# How the minimum gate length of a silicon fin responds to one change at a time

## The question

A silicon fin has a scale length $\lambda$ of 3.5 nm, and its low-bias drain-induced threshold shift may not exceed a limit $\delta$ of 50 mV per volt of drain bias. I want the shortest gate that meets this limit. Then I want the sign and size of the response when I halve the limit, narrow the fin, thin the oxide, apply the limit at finite drain bias, or cut the gate short. For each change I reason out an estimate first and calculate afterwards.

## Premises and baseline

I take an undoped n-channel fin of width $W$ and relative permittivity $\varepsilon_s$ between two connected side gates of length $L$. The oxides have thickness $t_{ox}$ and relative permittivity $\varepsilon_{ox}$. The potential is independent of height in the fin, mobile charge is left out of Poisson's equation, and the oxide field is normal to the gates. The coordinate $x$ runs from the source at $0$ to the drain at $L$, and $y$ is measured from the centre plane. I write $U=V_G-V_{FB}$ for the gate voltage above flat band.

The quasi-two-dimensional premise is a parabolic potential $\psi(x)+k(x)y^2$, with Laplace's equation imposed on the centre plane: $\psi''+2k=0$. Continuity of the displacement at $y=W/2$ requires

$$\varepsilon_s kW=\frac{\varepsilon_{ox}}{t_{ox}}\left(U-\psi-\frac{kW^2}{4}\right).$$

Eliminating $k$ gives

$$\psi''=\frac{\psi-U}{\lambda^2},\qquad \lambda^2=\frac{\varepsilon_sWt_{ox}}{2\varepsilon_{ox}}+\frac{W^2}{8}.\tag{1}$$

The contacts fix $\psi(0)=V_{bi}$ and $\psi(L)=V_{bi}+V_D$, with built-in potential $V_{bi}$ and drain bias $V_D\ge0$. I define threshold as the gate voltage at which the minimum of $\psi$, the top of the electron barrier, lies a fixed voltage $b>0$ below the source potential. A long channel has $\psi=U$ in its interior and reaches threshold at $U=V_{bi}-b$. A short channel reaches it at $U=V_{bi}-b-m$, which defines the threshold drop $m$.

With the minimum at $x_0$, the solution at threshold is $\psi=U+m\cosh[(x-x_0)/\lambda]$. The contact conditions become

$$b=2m\sinh^2p,\qquad b+V_D=2m\sinh^2q,$$

where $p=x_0/2\lambda$ and $q=(L-x_0)/2\lambda$. I multiply the identity

$$\sinh^2(p+q)=\sinh^2p+\sinh^2q+2\sinh p\,\sinh q\,\cosh(p+q)$$

by $2m$ and use $p+q=L/2\lambda$ to obtain

$$m=\frac{2b+V_D+2C\sqrt{b(b+V_D)}}{2(C^2-1)},\qquad C=\cosh\frac{L}{2\lambda}.\tag{2}$$

The low-bias threshold shift per volt is therefore

$$D=\left.\frac{\partial m}{\partial V_D}\right|_{V_D=0}=\frac{1}{2(C-1)}=\frac{1}{4\sinh^2(L/4\lambda)}.\tag{3}$$

Since $D$ falls monotonically with $L$, the condition $D\le\delta$ is equivalent to

$$\boxed{L\ge L_{\min}=4\lambda\,\operatorname{arcsinh}\frac{1}{2\sqrt{\delta}}}\tag{4}$$

A limit of 100 mV/V requires 4.96 scale lengths. My limit requires 6.18 scale lengths, so the baseline is $L_0$ = 21.6 nm. Neither $V_{FB}$ nor $b$ appears in (4), so changing the gate work function or the threshold barrier leaves $L_{\min}$ unchanged.

Two rules from (4) carry my estimates. At fixed $\delta$, the length $L_{\min}$ is proportional to $\lambda$. At fixed $\lambda$,

$$\frac{\partial L_{\min}}{\partial\ln\delta}=-\ell,\qquad \ell=\frac{2\lambda}{\sqrt{1+4\delta}}.\tag{5}$$

At the baseline $\ell$ is 6.39 nm of gate length per unit decrease of $\ln\delta$.

## Change 1: I halve the limit

**Reasoning.** A tighter limit needs weaker coupling between drain and barrier, so the gate must grow. By (5) I expect an increase of about $\ell\ln2$, or 4.43 nm. As $\delta$ falls, $\ell$ grows but stays below $2\lambda$. The increase must therefore lie between my estimate and $2\lambda\ln2$, which is 4.85 nm.

**Calculation.** At 25 mV/V, equation (4) gives 26.2 nm. The increase of 4.54 nm falls within the bracket and amounts to 21% of the baseline.

## Change 2: I narrow the fin by 10%

To split $\lambda^2$ into its two terms, I assume a width of 6 nm and an oxide permittivity of 4. For silicon I use the compiled static dielectric constant 11.7 (Ioffe Institute, 300 K). Equation (1) then reproduces the given $\lambda$ with an oxide thickness of 0.883 nm. The results of changes 2 and 3 belong to this model geometry.

**Reasoning.** Both terms of $\lambda^2$ shrink with the width, so the gate can be shorter. Let $f$ be the oxide term's share of $\lambda^2$, here 0.633. That term is linear in $W$ and the other is quadratic, so

$$\frac{\partial\ln\lambda}{\partial\ln W}=\frac f2+(1-f)=1-\frac f2 .$$

This sensitivity is 0.684. Multiplying it by the fractional narrowing and by $L_0$, I expect a saving of about 1.48 nm.

**Calculation.** A width of 5.4 nm gives a scale length of 3.26 nm and a minimum gate length of 20.1 nm. The saving is 1.49 nm.

## Change 3: I thin the oxide by 10%

**Reasoning.** The sign is again negative, but $t_{ox}$ is absent from the second term of $\lambda^2$, so

$$\frac{\partial\ln\lambda}{\partial\ln t_{ox}}=\frac f2 .$$

Because $0<f<1$, this sensitivity is below $1/2$, while that to the width is above $1/2$. I expect a smaller saving than in change 2, about 0.684 nm.

**Calculation.** An oxide of 0.795 nm on the original fin gives a scale length of 3.39 nm and a minimum gate length of 20.9 nm. The saving is 0.695 nm. The same fractional cut in width saves 2.14 times as much.

## Change 4: I apply the limit at finite drain bias

Now $\delta$ limits the mean shift $\bar D=[m(V_D)-m(0)]/V_D$ up to a drain bias of 0.7 V. The barrier $b$ no longer cancels, and I assume 0.2 V for it, so this result too is the model's.

**Reasoning.** The contact conditions give $\sinh p/\sinh q=\sqrt{b/(b+V_D)}$, so the drain bias pushes the barrier top toward the source. In (2), $m$ is concave in $V_D$: each further increment of bias lowers the threshold less than the one before. The mean shift is thus below $D$, and a shorter gate will pass. From (2),

$$\bar D=\frac{1+gC}{2(C^2-1)},\qquad g=\frac{2}{1+\sqrt{1+V_D/b}}<1.\tag{6}$$

Here $g$ is 0.641. At $L_0$ the ratio $r=\bar D/D=(1+gC)/(1+C)$ is 0.671. Treating this as a relaxation of the limit by the factor $1/r$, I expect from (5) a saving of $\ell\ln(1/r)$, or about 2.55 nm.

**Calculation.** At $L_0$ the barrier top moves from 10.8 nm to 8.43 nm from the source, and the mean shift is 33.5 mV/V. Setting $\bar D=\delta$ in (6) gives $2\delta C^2-gC-(1+2\delta)=0$, whose positive root is

$$C=\frac{g+\sqrt{g^2+8\delta(1+2\delta)}}{4\delta}.$$

For $g=1$ this reduces to $C=1+1/(2\delta)$, in agreement with (3). For my value of $g$, the length $2\lambda\operatorname{arccosh}C$ is 19.2 nm, a saving of 2.41 nm. Since $g<1$ for every positive $V_D$, a gate that satisfies (4) also meets the limit on the mean shift within this model.

Setting the shift equal to its limit fixes the minimum length in each of the first four changes, so I plot $D$ from (3) against $L$ for the baseline ($\lambda$ = 3.5 nm) and for a fin or an oxide reduced by 10%, together with $\bar D$ from (6) for the baseline fin at $V_D$ = 0.7 V and $b$ = 0.2 V. The baseline curve crosses the limit of 50 mV/V at $L_0$ = 21.6 nm, and the crossing moves to 20.9 nm for the thinner oxide, 20.1 nm for the narrower fin and 19.2 nm for the mean shift. The baseline curve reaches the halved limit of 25 mV/V only at 26.2 nm, the largest displacement of the four.

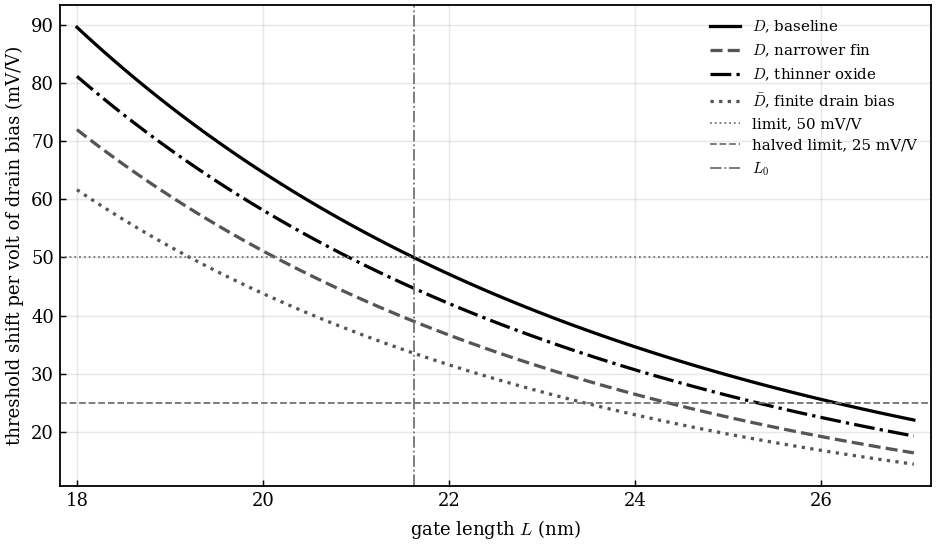

## Change 5: I cut the gate 1 nm short

Here I hold $\lambda$ fixed and ask for the response of the low-bias shift itself.

**Reasoning.** A shorter gate brings the drain closer to the barrier, so $D$ rises above the limit. Inverting (5) gives $\partial\ln D/\partial L=-\sqrt{1+4D}/2\lambda$. A cut of length $d$ should multiply $D$ by about $e^{d/\ell}$, giving 58.47 mV/V. The magnitude of the logarithmic slope grows with $D$, so this estimate is a lower bound.

**Calculation.** Equation (3) at a gate length of 20.6 nm gives 58.53 mV/V, which exceeds the limit by 17%.

## Comparison of the length responses

| Change | Estimated shift (nm) | Calculated shift (nm) | New minimum length (nm) |
|---|---|---|---|
| Limit halved | 4.43 | 4.54 | 26.2 |
| Fin narrower by 10% | -1.48 | -1.49 | 20.1 |
| Oxide thinner by 10% | -0.68 | -0.70 | 20.9 |
| Mean shift up to 0.7 V | -2.55 | -2.41 | 19.2 |

Each estimate has the calculated sign and lies within a tenth of the calculated size. Neither geometric change saves as much length as halving the limit costs. To meet the halved limit at the original gate length, I would need by (4) a scale length of 2.89 nm, a reduction of 17%.